EXCITON FRACTION AND EFFECTIVE RECOMBINATION RATE IN DIAMOND

An electron and a hole in diamond can move separately or travel together as an exciton. If the two forms recombine at different rates, the lifetime of the whole population depends on how it is divided between them. This guide derives the division first and the rate second. At each pause, write down your own answer before reading on.

1. Premises and notation

n, p and nₓ are the densities of free electrons, free holes and excitons. Each exciton contains one electron and one hole. The premises are:

(a) The free carriers are balanced, n = p, and all densities are uniform in space.
(b) There is no generation, so the pairs present at the start can change form or recombine.
(c) Binding and ionisation are so fast compared with recombination that the two forms stay in mutual equilibrium at the lattice temperature T.
(d) Electrons, holes and excitons are ideal gases with Boltzmann statistics. The bands are parabolic and isotropic, with effective masses mₑ and mₕ.
(e) One bound level is counted, the lowest one, with binding energy Eₓ > 0. Every combination of electron and hole spin and valley labels has this same binding energy.

The total pair density is

N = n + nₓ.

A free electron and a free hole together count as one pair, which is why n appears once and p is not added.

2. The law of mass action

Pause. Binding needs an electron and a hole to meet, while ionisation needs one exciton. How should the two rates depend on the densities?

Binding proceeds at the rate C n p = C n², and ionisation at the rate D nₓ, where C and D depend on temperature. By premise (c) the two rates balance, so

n² = n* nₓ, with n* = D/C.

The quantity n* is a density. To find it without knowing C or D, count thermal states. A gas of particles with mass m, g internal states, rest energy E₀ and chemical potential μ has the density

g exp[(μ − E₀)/kT] ∫ d³q/(2π)³ exp(−ħ²q²/2mkT),

where k is Boltzmann's constant and q the wavevector. With a = ħ²/(2mkT), the integral is

(1/2π²) ∫₀^∞ q² exp(−a q²) dq = (1/4πa)^(3/2) = (mkT/2πħ²)^(3/2).

Measure the electron and hole energies from their own band edges. A separated pair at rest then has energy zero, and an exciton at rest has energy −Eₓ. The exciton moves with mass M = mₑ + mₕ. Therefore

n = gₑ (mₑkT/2πħ²)^(3/2) exp(μₑ/kT)
p = gₕ (mₕkT/2πħ²)^(3/2) exp(μₕ/kT)
nₓ = gₓ (MkT/2πħ²)^(3/2) exp[(μₓ + Eₓ)/kT].

Pause. Form n p/nₓ. Which factors cancel?

Equilibrium between the two forms requires μₓ = μₑ + μₕ, so the chemical potentials cancel. Premise (e) gives gₓ = gₑgₕ, so the state counts cancel too. The masses combine into the reduced mass mᵣ = mₑmₕ/M, and

n* = (mᵣkT/2πħ²)^(3/2) exp(−Eₓ/kT).

The sign can be checked by reasoning: stronger binding makes n* smaller, and at a given n this means more excitons.

3. The binding energy

Treat the relative motion as that of a particle of mass mᵣ in the potential −A/r, where A = e²/(4πε₀ε) and ε is the relative dielectric constant. Try the wavefunction ψ = exp(−r/b). For a function of r alone the Laplacian is ψ″ + 2ψ′/r, so the Schrödinger equation, divided by ψ, reads

−(ħ²/2mᵣ)(1/b² − 2/(br)) − A/r = −Eₓ.

Pause. This must hold at every r. What does that require of the terms in 1/r?

They must cancel, which gives ħ²/(mᵣb) = A, or b = ħ²/(mᵣA). The constant terms then give

Eₓ = ħ²/(2mᵣb²) = mᵣA²/(2ħ²) = mᵣe⁴/[2(4πε₀ε)²ħ²].

Since ψ has no node, this is the lowest level, as premise (e) requires.

4. Dividing the population

Two relations now link the two unknowns: n + nₓ = N and n² = n* nₓ. Substitute nₓ = N − n into the second:

n² + n* n − n* N = 0.

Pause. The quadratic has two roots. Which one is physical?

The product of the roots is −n* N, which is negative, so one root is positive and the other negative. A density must be positive, hence

n = √(N n* + n*²/4) − n*/2.

Subtracting this from N gives the exciton density:

nₓ = N + n*/2 − √(N n* + n*²/4).

For the fractions, define s = √(1 + 4N/n*). Then n = n*(s − 1)/2 and N = n*(s² − 1)/4. Dividing, and using s² − 1 = (s − 1)(s + 1), gives

free fraction: f = n/N = 2/(s + 1)
exciton fraction: φ = nₓ/N = (s − 1)/(s + 1).

They add up to 1, as they must.

Pause. What happens to φ when the population is diluted at fixed temperature?

As N falls, s falls towards 1 and φ = 1 − 2/(s + 1) falls towards zero. To first order in N/n*, s = 1 + 2N/n*, so φ = N/n*. Dilution ionises excitons because binding needs two partners and ionisation does not. In the opposite limit, N/n* → ∞, φ tends to 1. The two forms are equally abundant when s = 3, that is, at N = 2n*.

5. From fractions to a recombination rate

Let γₑₕ be the probability per unit time that a free pair recombines, and γₓ the same quantity for an exciton. If either depends on density, use its value at the density in question. The balance equations are

dn/dt = −γₑₕ n − C n² + D nₓ
dnₓ/dt = −γₓ nₓ + C n² − D nₓ.

Pause. Add the two equations. What happens to binding and ionisation?

They cancel term by term, because changing the form of a pair does not remove it:

dN/dt = −γₑₕ n − γₓ nₓ.

Define the effective rate per pair by γ = −(1/N) dN/dt. Dividing by N gives

γ = f γₑₕ + φ γₓ = [2γₑₕ + (s − 1)γₓ]/(s + 1).

The effective rate is the mean of the two rates, weighted by the fractions. Premise (c) enters through f and φ, which are the equilibrium fractions at the current N.

Pause. With lifetimes τₑₕ = 1/γₑₕ and τₓ = 1/γₓ, is the effective lifetime f τₑₕ + φ τₓ?

No. The rates are averaged, so the lifetime is the reciprocal of an averaged rate:

τ = 1/γ = 1/(f/τₑₕ + φ/τₓ).

This τ describes the decay at one instant. Writing γ = γₑₕ + (γₓ − γₑₕ)φ shows why: for constant γₑₕ and γₓ with γₓ > γₑₕ, γ falls as N decays, because φ falls. The decay is then not a single exponential.

6. Which form carries the decay?

Pause. Must excitons outnumber free pairs to account for half of all recombination?

The two contributions are equal when γₑₕ n = γₓ nₓ. Put nₓ = n²/n* and define ρ = γₑₕ/γₓ. Then n = ρ n* and nₓ = ρ² n*, so equality occurs at

N₌ = n*(ρ + ρ²).

At this density nₓ/n = ρ. If excitons recombine faster than free pairs, ρ < 1, and a minority of excitons already supplies half of the decay. For constant γₑₕ and γₓ, excitons supply more than half above N₌, since the ratio of the contributions, γₓnₓ/(γₑₕn) = n/(ρ n*), grows with n, and n grows with N.

7. Numerical illustration: diamond at 600 K

Take a total pair density N = 10¹⁷ cm⁻³. The static dielectric constant is 5.7 (compiled value, 300 K, Ioffe Institute), and the model assumes that it also applies at 600 K. The assumed effective masses are mₑ = 0.5 m₀ and mₕ = 0.3 m₀, where m₀ is the free-electron mass. The assumed lifetimes, independent of density, are τₑₕ = 1000 ns and τₓ = 100 ns. The results below therefore belong to this model of diamond.

Binding. The reduced mass is 0.188 m₀, which gives Eₓ = 78.5 meV. The thermal energy is kT = 51.7 meV.

Mass action. These values give n* = 6.31 × 10¹⁷ cm⁻³, and hence N/n* = 0.158 and s = 1.278.

Pause. N is below 2n*. Are most pairs free or bound?

Most are free. The densities are

n = 8.78 × 10¹⁶ cm⁻³
nₓ = 1.22 × 10¹⁶ cm⁻³,

so f = 0.878 and φ = 0.122. Excitons are largely ionised.

Statistics check. Boltzmann statistics require a small occupation of the lowest state of each gas. With a single internal state per particle, the largest of the three occupations is that of the holes, n/(mₕkT/2πħ²)^(3/2) = 0.0151. More internal states would lower it further.

Effective rate. The two contributions are

f γₑₕ = 8.78 × 10⁵ s⁻¹
φ γₓ = 1.22 × 10⁶ s⁻¹,

and their sum is γ = 2.10 × 10⁶ s⁻¹. The effective lifetime is τ = 476 ns, whereas averaging the lifetimes would have given 890 ns.

Although excitons make up a fraction 0.122 of the pairs, they account for a fraction 0.582 of the recombination. This agrees with section 6: here N₌ = 6.94 × 10¹⁶ cm⁻³, which lies below the chosen N.

The excitons' share of the recombination is compared here with their share of the pairs, as the total pair density N varies at 600 K with τₑₕ = 1000 ns and τₓ = 100 ns. The share of the recombination is the larger throughout the plotted range and reaches one half at N₌, whereas excitons make up half of the pairs only at 2n* = 1.26 × 10¹⁸ cm⁻³.

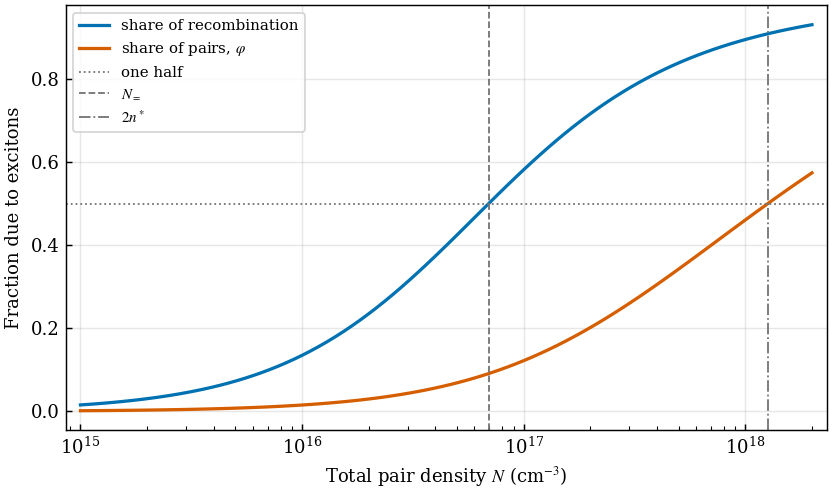

